The Moll-Ross relations for a base with a position-dependent gap

Student: In a GaAsSb base graded in Sb fraction, the intrinsic density ni differs from point to point. Which value sets the collector current?

Lecturer: The whole profile does, through an integral. Take an npn transistor in one dimension and in steady state. The neutral base runs from x = 0 at the emitter side to x = WB at the collector side. Ec and Ev are the band edges, Fn and Fp the quasi-Fermi levels, all as electron energies, and q is positive. Γ is the electron flux toward +x. I count JC = qΓ as positive, although the conventional current points toward −x.

The premises are:

(a) The base is isothermal at temperature T. Each carrier current is local and proportional to the gradient of its quasi-Fermi level: Γ = −(μn n/q) dFn/dx for electrons, and Jp = μp p dFp/dx for holes.
(b) Electrons are nondegenerate: n = Nc exp[(Fn − Ec)/kT].
(c) The hole current along x is zero.
(d) Nothing recombines or is generated in the base.
(e) The junction voltage VBE fixes Fn(0) − Fp(0) = qVBE, and the collector sets n(WB) = 0.
(f) Injection is low, so the doping fixes p(x).

Student: I see no diffusion and no drift in (a). A gap gradient ought to push electrons.

Lecturer: Both are inside dFn/dx. Take the logarithm of (b) and differentiate:

(1/kT) dFn/dx = (1/n) dn/dx + (1/kT) dEc/dx − (1/Nc) dNc/dx.

Where Ec and Nc are constant, (a) becomes Γ = −(μn kT/q) dn/dx. That is Fick's law with Dn = μn kT/q. In general,

Γ = −Dn [dn/dx + (n/kT) dEc/dx − (n/Nc) dNc/dx].   (1)

The first term is diffusion. The second is the push from the slope of Ec, whether an electrostatic field or a composition gradient causes it. The third comes from a varying density of states.

Student: Then you have to know Ec(x), and that depends on the field inside the base.

Lecturer: The holes remove that unknown. By (c), μp p dFp/dx = 0, and p is positive, so Fp is flat. Now define

ni² = Nc p exp[−(Ec − Fp)/kT],   u = exp[(Fn − Fp)/kT].

Multiplying (b) by p gives

n p = ni² u.   (2)

Student: A heavily doped base has degenerate holes. Doesn't the mass-action law fail there?

Lecturer: Its familiar form does, but (2) survives. Write Ec − Fp = Eg + (Ev − Fp). The local hole density and the local valence band fix Ev − Fp, so ni² depends on composition, doping and temperature, but not on Fn. If the holes are nondegenerate, p = Nv exp[(Ev − Fp)/kT], and the definition reduces to ni² = Nc Nv exp(−Eg/kT). Otherwise ni² is an effective value at the given doping.

Student: Fine. How does u help?

Lecturer: Since Fp is flat, du/dx = (u/kT) dFn/dx. Put this into (a), with μn = qDn/kT and n/u = ni²/p:

Γ = −(Dn n/kT) dFn/dx = −Dn (ni²/p) du/dx.   (3)

Drift and diffusion have merged into one derivative. By (d), and because the state is steady, Γ is the same at every x. Hence

du/dx = −Γ p/(Dn ni²).

Integrate from x to WB, with y as the running position:

u(x) − u(WB) = Γ ∫[x to WB] p/(Dn ni²) dy.   (4)

Student: You set n(WB) = 0. How can a current cross a plane where there are no electrons?

Lecturer: Put n = 0 into (1). What remains is Γ = −Dn dn/dx, so the slope of n carries the flux. The premise is the limit of a large exit velocity v in n(WB) = Γ/v. By (2) it gives u(WB) = 0. At the other edge, (e) gives u(0) = exp(qVBE/kT). Setting x = 0 in (4) and multiplying Γ by q yields the first relation:

JC = q exp(qVBE/kT) / ∫[0 to WB] p/(Dn ni²) dx.   (5)

Student: And the transit time? Charge divided by current has the unit of time, but that doesn't make it a delay.

Lecturer: Define it by charge control: τB = dQ/dJC, where Q = q ∫[0 to WB] n dx is the magnitude of the stored electron charge per area. It is the extra charge that must be supplied per unit of extra collector current, when the profile follows the steady-state form. From (2) and (4),

n(x) = Γ (ni²/p)(x) ∫[x to WB] p/(Dn ni²) dy.

By (f), p, and with it ni², does not change with bias. I take Dn as independent of bias too. So Q is proportional to JC, and dQ/dJC = Q/JC. Dividing Q by qΓ gives the second relation:

τB = ∫[0 to WB] (ni²/p)(x) { ∫[x to WB] p/(Dn ni²) dy } dx.   (6)

Student: Show me that it returns the uniform base.

Lecturer: With constant p, Dn and ni, the inner integral is (WB − x) p/(Dn ni²). The factors p and ni² cancel, and the integral of (WB − x)/Dn is WB²/(2Dn).

Student: Now the graded GaAsSb base.

Lecturer: Take a model base with uniform p, Dn, Nc and valence-band parameters. Then Ev − Fp is uniform, and ni² varies as exp(−Eg/kT). Let the gap fall linearly by ΔEg from emitter to collector, and set a = ΔEg/kT. With niE the value of ni at x = 0,

ni²(x) = niE² exp(ax/WB).

The integral in (5) is

[p/(Dn niE²)] ∫[0 to WB] exp(−ax/WB) dx = [p WB/(Dn niE²)] (1 − e^(−a))/a,

so that

JC = [q Dn niE²/(p WB)] exp(qVBE/kT) · a/(1 − e^(−a)).   (7)

For (6), the inner integral times ni²/p is

[WB/(a Dn)] [1 − exp(−a(1 − x/WB))].

Integrating the bracket over the base gives WB − WB(1 − e^(−a))/a. Therefore

τB = (WB²/Dn) (a − 1 + e^(−a))/a².   (8)

As a → 0, the last fraction tends to 1/2, which recovers the uniform base.

Student: Numbers, please, and tell me which ones are invented.

Lecturer: The exercise gives T = 300 K, VBE = 0.65 V, WB = 50 nm, p = 5 × 10¹⁹ cm⁻³, and an Sb fraction rising linearly from 0.4 at the emitter to 0.5 at the collector. The other inputs are assumed model parameters:

• gap decrease per unit Sb fraction: 0.7 eV
• Dn = 30 cm²/s
• effective niE = 5 × 10¹¹ cm⁻³
• Nc = 2 × 10¹⁷ cm⁻³

The results therefore belong to this model, not to measured GaAsSb.

The gap drop is ΔEg = 0.7 eV × (0.5 − 0.4) = 70 meV, and kT = 25.9 meV, so a = 2.71. Equation (7) gives

JC = 1160 A/cm².

This is 2.90 times the current of a uniform base with the emitter-side composition. Equation (8) gives

τB = 0.202 ps,

against 0.417 ps for the uniform base with the same WB and Dn.

Student: Did the bias respect your premises?

Lecturer: At x = 0, n = niE² exp(qVBE/kT)/p = 4.15 × 10¹⁴ cm⁻³. That is less than a thousandth of p and less than a hundredth of Nc, and n(x) falls from there to zero at WB. Low injection and nondegenerate electrons are both consistent with the model.

Student: Suppose the wafer is grown with the grading reversed. The same compositions are present, so the transistor should be the same.

Lecturer: The current is the same, but the transit time is not. Reversal replaces ni²(x) by ni²(WB − x). With uniform p and Dn, the single integral in (5) keeps its value, and so does JC. In (6) a constant factor in ni² cancels, so reversal amounts to changing a into −a in (8):

τB,rev = (WB²/Dn) (e^a − 1 − a)/a² = 1.28 ps.

That is 6.36 times the transit time of the original grading, at equal collector current. The Sb-rich, narrow-gap end of this model base therefore belongs at the collector.

Replacing ni²(x) by ni²(WB − x) leaves JC unchanged but alters the stored charge, as the plot of n(x) for the two gradings shows, with VBE = 0.65 V, T = 300 K, WB = 50 nm and the other model inputs held fixed. The area under each curve is proportional to Q. It is larger for the reversed grading, which at equal JC means a longer transit time.

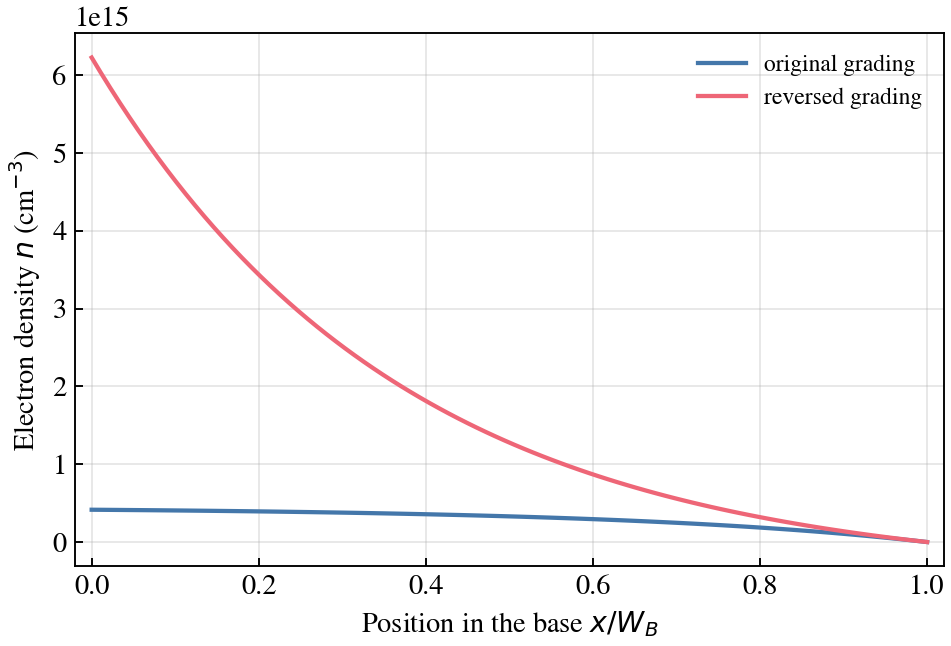

